BABER SCATTERING IN THE TWO-CARRIER FRICTION MODEL

Problem

A uniform conductor contains electrons of density n₁ and holes of density n₂. Each species loses momentum to impurities, and the two species exchange momentum by colliding with each other (Baber scattering). Work from the premises below.

(a) Derive the momentum balance of each species.
(b) Show that the electron–hole collisions act as a friction with coefficient η = bT², and find b.
(c) Find the static resistivity ρ.
(d) Treat the compensated case, n₁ = n₂.
(e) Treat the uncompensated case, n₁ ≠ n₂.
(f) Decide in each case whether Matthiessen's rule holds.
(g) Evaluate the results for a model semimetal on the lattice of graphite.

Premises and conventions

Premise 1 (carriers). Species 1 consists of electrons of charge −e and species 2 of holes of charge +e, with e > 0; SI units are used. Both are spin-½ fermions in three dimensions. Each species occupies one spherical pocket with energy εᵢ(k) = ħ²k²/(2mᵢ), where mᵢ > 0 and the wave vector k is measured from the centre of the pocket. The densities are positive and independent of the temperature T. They define the Fermi wave numbers and Fermi energies through nᵢ = k_Fi³/(3π²) and ε_Fi = ħ²k_Fi²/(2mᵢ).

Premise 2 (field). The electric field E is uniform and static, and there is no magnetic field. The distributions obey the Boltzmann equation, and the response is taken to first order in E.

Premise 3 (drifting distributions). Each species is described by a Fermi function that drifts with its own velocity vᵢ at the common temperature T:

fᵢ(k) = φ([εᵢ(k) − ħk·vᵢ − μᵢ]/(k_BT)),  φ(y) = 1/(exp(y) + 1).  (1)

The chemical potential μᵢ fixes the density nᵢ, and the velocities are determined by the momentum balance.

Premise 4 (impurities). The impurities are at rest and exert on species i the force −gᵢvᵢ per unit volume. The frictions g₁ and g₂ are positive, independent of T and proportional to the impurity concentration. Writing gᵢ = nᵢmᵢ/τᵢ defines the impurity relaxation times τᵢ.

Premise 5 (collisions between carriers). A collision leaves each carrier in its own pocket and conserves the total energy and the sum of the wave vectors, so there are no umklapp processes. An electron and a hole interact through the spin-independent contact potential Wδ(r), treated by Fermi's golden rule. The model contains no phonon scattering.

Premise 6 (degeneracy). The thermal energy satisfies k_BT ≪ ε_F1 and k_BT ≪ ε_F2, and η is calculated to leading order in T.

The symbols k, p, q, vᵢ, u, E, F and j denote vectors; in scalar expressions k and q denote magnitudes.

Solution

(a) Momentum balance

With z₁ = −1 and z₂ = +1, the Boltzmann equation of a uniform system reads

∂fᵢ/∂t + (zᵢe/ħ) E·∇ₖfᵢ = Cᵢ,  (2)

where Cᵢ is the sum of the collision terms. Completing the square in (1) gives

εᵢ(k) − ħk·vᵢ = |ħk − mᵢvᵢ|²/(2mᵢ) − mᵢvᵢ²/2.

The distribution is therefore spherically symmetric about the momentum mᵢvᵢ. Species i has mean velocity vᵢ and momentum density mᵢnᵢvᵢ, and the current density is

j = e(n₂v₂ − n₁v₁).  (3)

Multiply (2) by ħk and integrate with the measure 2d³k/(2π)³, in which the factor 2 counts spin. The first term gives mᵢnᵢ dvᵢ/dt. The field term, integrated by parts, gives −zᵢenᵢE, which we move to the right side.

The collision term has three parts. The impurities give −gᵢvᵢ by Premise 4. Collisions within one species conserve the momentum of that species and give zero. Electron–hole collisions give a force density F on the electrons and, since they conserve the total momentum, −F on the holes. Hence

m₁n₁ dv₁/dt = −en₁E − g₁v₁ + F,
m₂n₂ dv₂/dt = +en₂E − g₂v₂ − F.  (4)

(b) The electron–hole friction

Step 1: the force as a sum over collisions. In a volume V the contact potential has the matrix element W/V between plane-wave states. The collision that takes an electron from k to k + q and a hole from p to p − q has the golden-rule rate

Γ = (2π/ħ)(W/V)² δ(ε₁(k + q) + ε₂(p − q) − ε₁(k) − ε₂(p)).  (5)

It requires occupied initial states and empty final states, so it carries the weight

Π = f₁(k) f₂(p) [1 − f₁(k + q)] [1 − f₂(p − q)].

Each such collision gives the electrons the momentum ħq. Both spins are conserved, and there are four spin combinations, so

F = (4/V) Σ ħq Γ Π,

where the sum runs over k, p and q.

Step 2: pairing with the reverse collision. The reverse collision has the same rate Γ, transfers −ħq, and carries the weight

Π′ = f₁(k + q) f₂(p − q) [1 − f₁(k)] [1 − f₂(p)].

Relabelling every collision in the sum by its reverse gives F = −(4/V) Σ ħq Γ Π′. The mean of the two expressions is

F = (2/V) Σ ħq Γ (Π − Π′).  (6)

Step 3: linearisation. The Fermi function obeys φ(y)/[1 − φ(y)] = exp(−y). Apply this to the four states in the ratio Π′/Π. The chemical potentials cancel, and the energies cancel because of the delta function in (5). The drift terms leave

Π′/Π = exp[ħq·u/(k_BT)],  u = v₁ − v₂.

To first order in the velocities, Π − Π′ = −Π₀ ħq·u/(k_BT), where Π₀ is the weight with both species at rest. Because the pockets are spherical, the sum of ΓΠ₀ over k and p does not depend on the direction of q. The vector q(q·u) may then be replaced by its angular average q²u/3, and (6) becomes

F = −η(v₁ − v₂),  η = [2ħ²/(3Vk_BT)] Σ q² Γ Π₀.  (7)

No term of this sum is negative. The force thus opposes the relative motion, and it vanishes when the two species drift together.

Step 4: separation of the two species. Let ω be the energy gained by the electron. The delta function in (5) can be written as

∫dω δ(ε₁(k + q) − ε₁(k) − ω) δ(ε₂(p − q) − ε₂(p) + ω).

Replace each sum over a wave vector by V times an integral with the measure d³k/(2π)³. The three factors V cancel the 1/V in (7) and the 1/V² in (5), and

η = [4πħW²/(3k_BT)] ∫ [d³q/(2π)³] q² ∫dω Φ₁(q, ω) Φ₂(q, −ω).  (8)

Here, with the distributions taken at rest,

Φᵢ(q, ω) = ∫ [d³k/(2π)³] fᵢ(k) [1 − fᵢ(k + q)] δ(εᵢ(k + q) − εᵢ(k) − ω).

By spherical symmetry Φᵢ is unchanged when q is reversed, which has been used for the holes.

Step 5: the angular integral. Drop the index i, let θ be the angle between k and q, and put ε_q = ħ²q²/(2m). Then

ε(k + q) − ε(k) = ε_q + (ħ²kq/m) cos θ.

The integral of the delta function over cos θ equals m/(ħ²kq) if |ω − ε_q| ≤ ħ²kq/m, and zero otherwise. Since (ħ²kq/m)² = 4εε_q with ε = ε(k), this condition is

ε ≥ ε_min = (ω − ε_q)²/(4ε_q).

With d³k = 2πk² dk d(cos θ) and k dk = m dε/ħ², the powers of k cancel. In the variables y = (ε − μ)/(k_BT) and x = ω/(k_BT),

Φ(q, ω) = [m²k_BT/(4π²ħ⁴q)] ∫ φ(y) [1 − φ(y + x)] dy,  (9)

where y runs from y_min = (ε_min − μ)/(k_BT) to ∞.

Step 6: the degenerate limit. Let T tend to zero at fixed x and q. Then μ tends to ε_F and ε_min tends to ε_q/4 = ħ²q²/(8m), which lies below ε_F when q < 2k_F. Consequently y_min tends to −∞ for q < 2k_F and to +∞ for q > 2k_F. In the second case the integral in (9) vanishes. In the first it extends over the whole axis, and we use the identity

φ(y) [1 − φ(y + x)] = [φ(y) − φ(y + x)]/[1 − exp(−x)].

The integral of φ(y) − φ(y + x) over all y is zero at x = 0. Its derivative with respect to x is φ(−∞) − φ(∞) = 1, so it equals x. Therefore

Φᵢ(q, ω) = [mᵢ²k_BT/(4π²ħ⁴q)] J(x) for q < 2k_Fi,  J(x) = x/[1 − exp(−x)].  (10)

Step 7: the integral over the energy transfer. The product in (8) contains

J(x) J(−x) = x²/[4 sinh²(x/2)].

This function is even and decays exponentially at large |x|. It also bounds the product of the two y integrals for any lower limits, since their integrands are positive; this justifies taking the limit at fixed x in Step 6. For x > 0 it equals the sum of s x² exp(−sx) over s = 1, 2, 3, …, and each term integrates from 0 to ∞ to 2/s². Adding the equal contribution of negative x gives

∫ J(x) J(−x) dx = 4 Σ 1/s² = 2π²/3.  (11)

Step 8: the integral over the momentum transfer. The factor q² in (8) cancels the two factors 1/q from (10). Both functions Φᵢ are nonzero inside the sphere q < 2k_min, where k_min is the smaller Fermi wave number. The remaining integral is the volume of this sphere divided by (2π)³:

(4π/3)(2k_min)³/(2π)³ = 4k_min³/(3π²) = 4n_min,

where n_min is the smaller of n₁ and n₂.

Step 9: assembly. With dω = k_BT dx, equation (8) becomes

η = [4πħW²/(3k_BT)] × [m₁²m₂²(k_BT)²/(16π⁴ħ⁸)] × (2π²/3)k_BT × 4n_min,

that is,

η = bT²,  b = 2m₁²m₂²W²n_min k_B²/(9πħ⁷).  (12)

The integrals over the electron energy, the hole energy and the energy transfer each supply one power of T, and the linearisation in Step 3 removes one.

(c) The resistivity

Insert (7) into (4) and set the time derivatives to zero:

(g₁ + η)v₁ − ηv₂ = −en₁E,
−ηv₁ + (g₂ + η)v₂ = +en₂E.  (13)

The determinant of this system is

D = (g₁ + η)(g₂ + η) − η² = g₁g₂ + η(g₁ + g₂).

It is positive, so the steady state is unique. With the abbreviation Δ = n₁ − n₂, Cramer's rule gives

v₁ = −eE(n₁g₂ + ηΔ)/D,
v₂ = +eE(n₂g₁ − ηΔ)/D.  (14)

This state is also stable. Deviations δvᵢ from it obey (4) with E = 0. Multiplying each equation by its δvᵢ and adding gives

d/dt [(m₁n₁δv₁² + m₂n₂δv₂²)/2] = −g₁δv₁² − g₂δv₂² − η(δv₁ − δv₂)².

The right side is a negative definite quadratic form, so the deviations decay.

Substituting (14) in (3), the terms in η combine to ηΔ(n₁ − n₂) = ηΔ², and

j = e²E [n₁²g₂ + n₂²g₁ + ηΔ²]/D.

The resistivity, defined by E = ρj, is therefore

ρ = [g₁g₂ + η(g₁ + g₂)] / (e²[n₁²g₂ + n₂²g₁ + η(n₁ − n₂)²]).  (15)

To separate its temperature dependence, define the positive quantities

G = n₁²g₂ + n₂²g₁,  Q = n₁g₂ + n₂g₁.

At T = 0 the friction η vanishes, and (15) gives the residual resistivity

ρ₀ = g₁g₂/(e²G),  or  1/ρ₀ = n₁e²τ₁/m₁ + n₂e²τ₂/m₂.  (16)

The second form is the sum of two Drude conductivities. When (16) is subtracted from (15) over a common denominator, the numerator is η[(g₁ + g₂)G − g₁g₂Δ²]. Expanding the bracket,

(g₁ + g₂)G − g₁g₂Δ² = n₁²g₂² + 2n₁n₂g₁g₂ + n₂²g₁² = Q².

It follows that

ρ − ρ₀ = ηQ²/[e²G(G + ηΔ²)],  (17)

and differentiation gives dρ/dη = Q²/[e²(G + ηΔ²)²] > 0. The resistivity rises monotonically with η, and hence with T, for all densities and impurity frictions allowed by the premises.

(d) The compensated case

For n₁ = n₂ = n we have Δ = 0 and G = n²(g₁ + g₂). The friction η drops out of the denominator of (15), which leaves

ρ = g₁g₂/[n²e²(g₁ + g₂)] + η/(ne)² = ρ₀ + AT².  (18)

By (12) the coefficient is

A = b/(ne)² = 2m₁²m₂²W²k_B²/(9πħ⁷ne²),  (19)

and it contains neither g₁ nor g₂. As a function of η the resistivity has no upper bound. For η ≫ g₁g₂/(g₁ + g₂) it approaches η/(ne)², in the sense that the ratio of the two tends to 1.

Equation (3) shows why collisions that conserve momentum produce a resistivity here. At compensation it reads j = ne(v₂ − v₁), so the current is proportional to the relative velocity, which is the quantity that the electron–hole friction damps. The total force of the field, −eΔE per unit volume, is zero, so the field supplies no net momentum for the impurities to remove.

(e) The uncompensated case

For Δ ≠ 0 both the numerator and the denominator of (15) grow linearly with η. The resistivity then tends, as η → ∞, to the finite value

ρ_∞ = (g₁ + g₂)/[e²(n₁ − n₂)²].  (20)

In the same limit (14) gives the common velocity v₁ = v₂ = −eΔE/(g₁ + g₂). The carriers move as one fluid with charge density −eΔ and total impurity friction g₁ + g₂. This fluid carries the current j = e²Δ²E/(g₁ + g₂), which reproduces (20). The common drift is not damped by η, because the force (7) vanishes for it.

The minority carriers must reverse their motion on the way to this limit. For n₁ > n₂, equation (14) shows that the holes drift along the field for η < n₂g₁/Δ and against it for larger η. The reversal occurs at the temperature

T_r = √[n₂g₁/(bΔ)].  (21)

To describe the whole crossover, define

n_eff = G/Q,  T* = √[G/(bΔ²)].  (22)

Since G = n₁(n₁g₂) + n₂(n₂g₁), the density n_eff is the mean of n₁ and n₂ with the positive weights n₁g₂ and n₂g₁. Inserting η = bT² in (17) gives

ρ − ρ₀ = A′T²/[1 + (T/T*)²],  A′ = b/(e n_eff)².  (23)

For T ≪ T* the resistivity follows the quadratic law ρ₀ + A′T². For T ≫ T* it saturates at ρ₀ + A′T*², which equals ρ_∞. At T = T* it lies halfway between ρ₀ and ρ_∞. The saturation falls within the range of Premise 6 provided that k_BT* is much smaller than both Fermi energies.

As Δ tends to zero at fixed T, the temperature T* diverges like 1/|Δ| and n_eff tends to n. Equation (23) then passes continuously into (18).

(f) Matthiessen's rule

Matthiessen's rule is the statement that the resistivity with both mechanisms present equals the sum of the resistivities that each produces alone:

ρ = ρ₀ + ρ_eh,

where ρ_eh is the resistivity in the limit of no impurities. To find ρ_eh, multiply the impurity concentration by a factor λ, so that gᵢ becomes λgᵢ by Premise 4. Equation (15) turns into

ρ(λ) = [λ²g₁g₂ + λη(g₁ + g₂)]/[e²(λG + ηΔ²)],  (24)

and the residual resistivity becomes λρ₀. Now let λ tend to zero at fixed η > 0.

For Δ = 0 one factor λ cancels, and the limit is ρ_eh = η/(ne)². Comparison with (18) shows that Matthiessen's rule holds at compensation.

For Δ ≠ 0 the numerator of (24) vanishes while the denominator stays finite, so ρ_eh = 0. Correspondingly, the sum of the two equations (4) without impurities is

d/dt (m₁n₁v₁ + m₂n₂v₂) = −eΔE,

so the total momentum grows without limit. The rule would thus predict ρ = ρ₀ at every temperature. Equation (17) gives ρ > ρ₀ for every T > 0, so the rule fails, and the whole of the temperature-dependent part is a deviation from it.

No other choice of an impurity-independent function ρ_eh(T) can restore the rule. Under the scaling, n_eff is unchanged and T*² is multiplied by λ, so (23) becomes

ρ(λ) − λρ₀ = A′T²/[1 + T²/(λT*²)].  (25)

This increases with λ at every T > 0. In addition, the low-temperature coefficient A′ depends on the ratio of the impurity frictions: it tends to b/(en₁)² as g₁/g₂ → 0 and to b/(en₂)² as g₂/g₁ → 0.

Equations (15) to (17), (20) and (24), and the conclusions on Matthiessen's rule, rest on Premises 1 to 5 and hold for any positive η. The law η = bT², and with it every explicit temperature dependence above, requires Premise 6 as well.

(g) Numerical illustration: a model semimetal on the graphite lattice

Take the hexagonal cell of graphite with the compiled lattice constants a = 2.461 Å (300 K; Wikipedia) and c = 6.7076 Å (297 K; Lebedeva 2016). Its volume, which we use at all temperatures, is

Ω = (√3/2)a²c = 35.2 Å³.

The electronic structure is that of Premise 1, with the following assumed parameters: 0.0001 holes per cell, masses m₁ = 0.05 mₑ and m₂ = 0.1 mₑ (mₑ is the free-electron mass), contact strength |W| = 10 eV nm³, and impurity times τ₁ = τ₂ = 200 ps. Two fillings are assumed: a compensated one with n₁ = n₂, and an uncompensated one with n₁ = 2 n₂. The results below are those of this model and not properties of graphite itself.

The hole density is n₂ = 0.0001/Ω = 2.84 × 10¹⁸ cm⁻³, which gives k_F2 = 0.438 nm⁻¹ and ε_F2 = 73.2 meV. The electron Fermi energy is 146 meV at the compensated filling and 232 meV at the uncompensated one. The hole Fermi energy is the smallest of the three. At the highest temperature used, 60 K, the small parameter of Premise 6 is k_BT/ε_F2 = 0.071.

Both fillings have n_min = n₂, so they share the same coefficient (12) and the same hole friction:

b = 11.7 kg m⁻³ s⁻¹ K⁻²,
g₂ = 1290 kg m⁻³ s⁻¹.

At the compensated filling g₁ = 647 kg m⁻³ s⁻¹, and (16) and (19) give

ρ₀ = 2.08 × 10⁻⁹ Ω m,
A = 5.63 × 10⁻¹¹ Ω m K⁻².

The two terms of (18) are equal at T = √(ρ₀/A) = 6.08 K.

At the uncompensated filling g₁ = 1290 kg m⁻³ s⁻¹ and n_eff = 1.67 n₂. Equations (16), (20), (22) and (23) give

ρ₀ = 1.25 × 10⁻⁹ Ω m,
ρ_∞ = 1.25 × 10⁻⁸ Ω m,
A′ = 2.03 × 10⁻¹¹ Ω m K⁻²,
T* = 23.5 K.

By (21) the holes drift against the field above T_r = 10.5 K.

The table lists the rise of the resistivity above its residual value, in Ω m, from (18), (23) and (25). The last column is for an assumed impurity concentration λ = 4 times as large. The compensated column holds for every λ.

T (K) | compensated | uncompensated, λ = 1 | uncompensated, λ = 4
10 | 5.63 × 10⁻⁹ | 1.72 × 10⁻⁹ | 1.94 × 10⁻⁹
20 | 2.25 × 10⁻⁸ | 4.71 × 10⁻⁹ | 6.87 × 10⁻⁹
40 | 9.01 × 10⁻⁸ | 8.34 × 10⁻⁹ | 1.88 × 10⁻⁸
60 | 2.03 × 10⁻⁷ | 9.74 × 10⁻⁹ | 2.78 × 10⁻⁸

At 60 K the compensated model has reached 98.4 times its residual resistivity, and its rise continues to follow T². The uncompensated model with λ = 1 has reached 8.80 times its residual resistivity, against the limit ρ_∞/ρ₀ = 10. At this temperature, multiplying the impurity concentration by 4 leaves the compensated rise unchanged but multiplies the uncompensated rise by 2.86, where Matthiessen's rule requires a factor of 1.

The plot below shows the rise of the resistivity above its residual value, from (18) and (25), on logarithmic axes for the compensated filling and for n₁ = 2 n₂, with the other parameters as in the table. The compensated rise is the straight line AT² for every impurity concentration. The two uncompensated curves share the law A′T² at low temperature and then bend towards saturation, near T* = 23.5 K for λ = 1 and near √λ T* = 47.1 K for λ = 4, so the sample with more impurities has the larger rise.

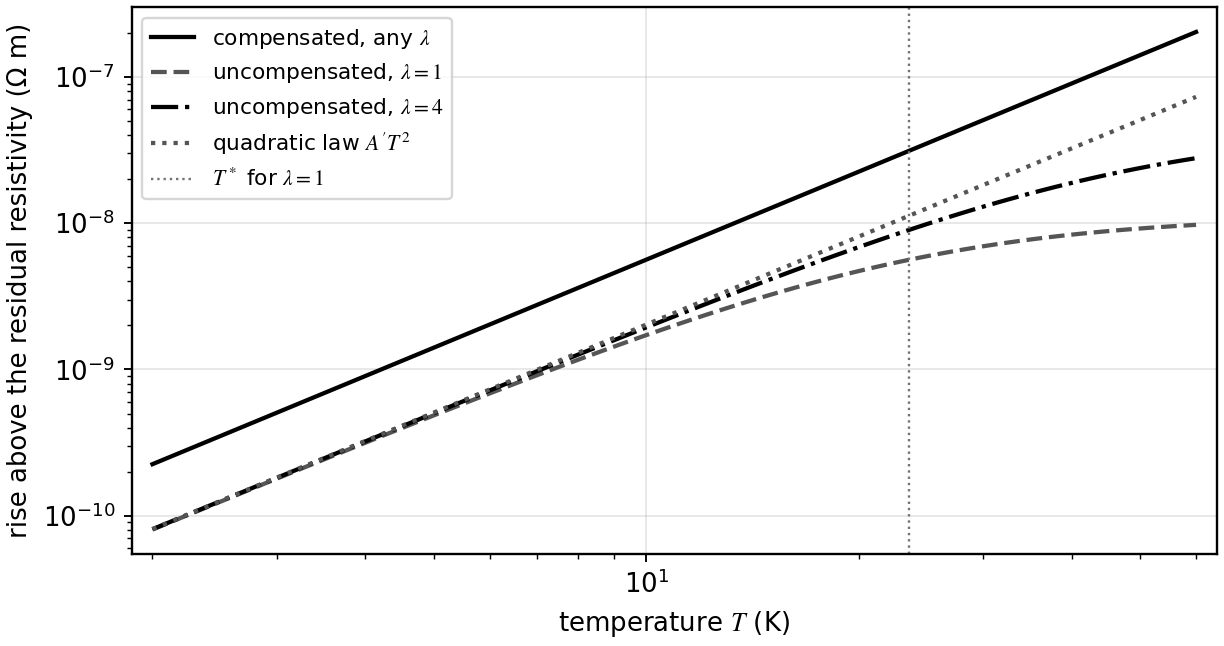

